Matching a polysilicon resistor pair in a reference ladder

PROBLEM

Two polysilicon resistors of equal drawn size are in series between ground and a reference voltage Vref. Their junction is a tap of the reference ladder and delivers no current. Resistor 1 is the lower one, resistor 2 the upper one. Each is a rectangle of width W and length L, with current along L. The rectangles lie side by side, and D is the distance between their centres, measured along the width direction.

Given data:

• reference voltage Vref = 1.2 V
• first layout: W = 2 µm, L = 20 µm
• centre distance D = 400 µm
• permitted standard deviation of the tap voltage: 0.25 mV

The sheet resistance ρ varies with position r as

ρ(r) = ρ0 [1 + n(r) + g·r]

Here n is a local random fluctuation and g is the relative gradient across the die. The model has these premises:

• n has zero mean. Its correlation range is so short compared with W, L and the gap between the resistors that, under area integrals, ⟨n(r) n(r′)⟩ = K δ(r − r′). The two-dimensional δ has the unit 1/area, so K is an area. Its assumed value is K = 2 × 10⁻⁴ µm².
• g is constant over the region that holds the pair. From die to die its direction is uniformly distributed over the full circle, independently of its magnitude. The assumed root-mean-square magnitude is G = 0.002 per mm.
• n and g are independent.
• The contacts span the full width and add no resistance. Relative fluctuations of resistance are treated to first order.

Angle brackets denote the average over many dies, and σ denotes a standard deviation over the same ensemble.

(a) Derive the variance of the relative mismatch between the resistors, and find its area and distance coefficients.
(b) Find σ of the mismatch and of the tap voltage for the first layout.
(c) Keep D and the ratio L/W, and find the smallest W and L that meet the tap specification.
(d) Find the centre distance beyond which no resistor area can meet it.

SOLUTION

(a) The mismatch law

Step 1: from sheet resistance to resistance. For a fixed total current I, the current distribution in a resistor minimises the dissipated power I²R = ∫ ρ j² dA, where j is the current per unit width (Thomson's principle). At a minimum, a small change of the distribution alters the power in second order. The first-order change of R therefore follows from the unperturbed value j = I/W:

I² δR = (I/W)² ∫ δρ dA

Division by I²R0, with R0 = ρ0 L/W, gives the relative deviation P = δR/R0:

P = (1/(W L)) ∫ [n(r) + g·r] dA

The relative deviation of the resistance is thus the area average of the relative deviation of the sheet resistance.

Step 2: the local part. Let N1 and N2 be the averages of n over the two rectangles. For each of them

⟨N²⟩ = (1/(W L)²) ∫∫ K δ(r − r′) dA dA′ = K/(W L)

The rectangles do not overlap, so ⟨N1 N2⟩ = 0. The variances add in the difference:

⟨(N1 − N2)²⟩ = 2·K/(W L)

Step 3: the gradient part. The average of g·r over a rectangle is its value at the centre, because the contributions on opposite sides of the centre cancel. The two averages differ by g·D = |g| D cos θ, where θ is the angle between the gradient and the line through the centres. The mean of cos² θ over the full circle is 1/2, hence

⟨(g·D)²⟩ = G² D²/2

Step 4: the sum. Let ΔP = P1 − P2. Its mean is zero, since n has zero mean and opposite directions of g are equally probable. The cross term between noise and gradient vanishes because they are independent and n has zero mean. The result is the Pelgrom law:

var(ΔP) = A²/(W L) + S² D²,  with A² = 2·K and S² = G²/2

By this convention A describes the difference of two resistors. The local variance of a single resistor is half the local term, K/(W L).

The coefficients are

A = √(2·K) = 0.0200 µm
S = G/√2 = 0.00141 per mm

A is a length and S an inverse length, so both terms of the law are pure numbers.

(b) The first layout

The area is W L = 40 µm². The two contributions are

A²/(W L) = (0.0200 µm)² / (40 µm²) = 1.00 × 10⁻⁵
S² D² = (0.00141 per mm)² × (0.400 mm)² = 3.20 × 10⁻⁷

The local term is the larger one. The square root of the sum is

σ(ΔP) = 0.321 %

The tap voltage follows from the divider:

Vtap = Vref (1 + P1)/(2 + P1 + P2)

At P1 = P2 = 0 its derivative is +Vref/4 with respect to P1 and −Vref/4 with respect to P2. To first order,

Vtap − Vref/2 = (Vref/4) ΔP

A deviation common to both resistors therefore drops out, and

σ(Vtap) = (1.2 V/4) × 0.00321 = 0.964 mV

This exceeds the permitted 0.25 mV, so the first layout fails.

(c) The resized pair

The specification limits the mismatch to

σmax = 4 σ(Vtap)/Vref = 4 × 0.25 mV / (1.2 V) = 0.0833 %

The gradient term does not depend on the area. It is subtracted from the permitted variance, and the remainder is available for the local term:

W L = A²/(σmax² − S² D²) = 1070 µm²

With the ratio L/W = 10 kept, the nominal resistance ρ0 L/W is unchanged, and

W = √(W L/(L/W)) = 10.3 µm
L = 10 W = 103 µm

The new width is smaller than D, so the rectangles still do not overlap. The area has grown by a factor of 26.7. In this layout the gradient supplies 46.1 % of the permitted variance.

Sizing from the local term alone would give W L = A²/σmax² = 576 µm². With the gradient included, that pair would have σ(Vtap) = 0.302 mV and would miss the specification.

(d) The limit on distance

As the area grows, the local term tends to zero and var(ΔP) tends to S² D² from above. A finite area can meet the specification if S D < σmax, that is, if D is below

Dlim = σmax/S = 589 µm

The given distance of 400 µm lies below this limit. At Dlim the denominator in part (c) vanishes and the required area diverges. Beyond it, the gradient term by itself exceeds the permitted variance, and the pair has to be moved closer together.

The full mismatch law at centre distances of 400 µm and 800 µm is compared with the local term alone in a plot of σ(Vtap) against the area W L, with Vref = 1.2 V and the assumed K and G held fixed. The local term alone keeps falling as the area grows, whereas the full curves level off at their gradient terms. The curve for the given distance still crosses the permitted value, but the one for twice that distance stays above it.

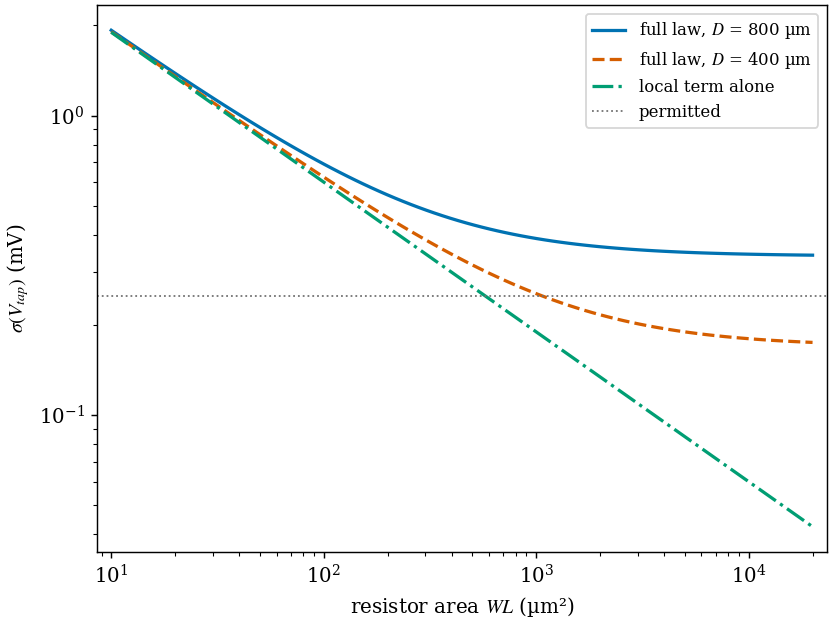

RESULTS

(a) var(ΔP) = A²/(W L) + S² D², with A = 0.0200 µm and S = 0.00141 per mm
(b) σ(ΔP) = 0.321 %, σ(Vtap) = 0.964 mV
(c) W = 10.3 µm, L = 103 µm
(d) Dlim = 589 µm

These numbers belong to the model with the assumed K and G.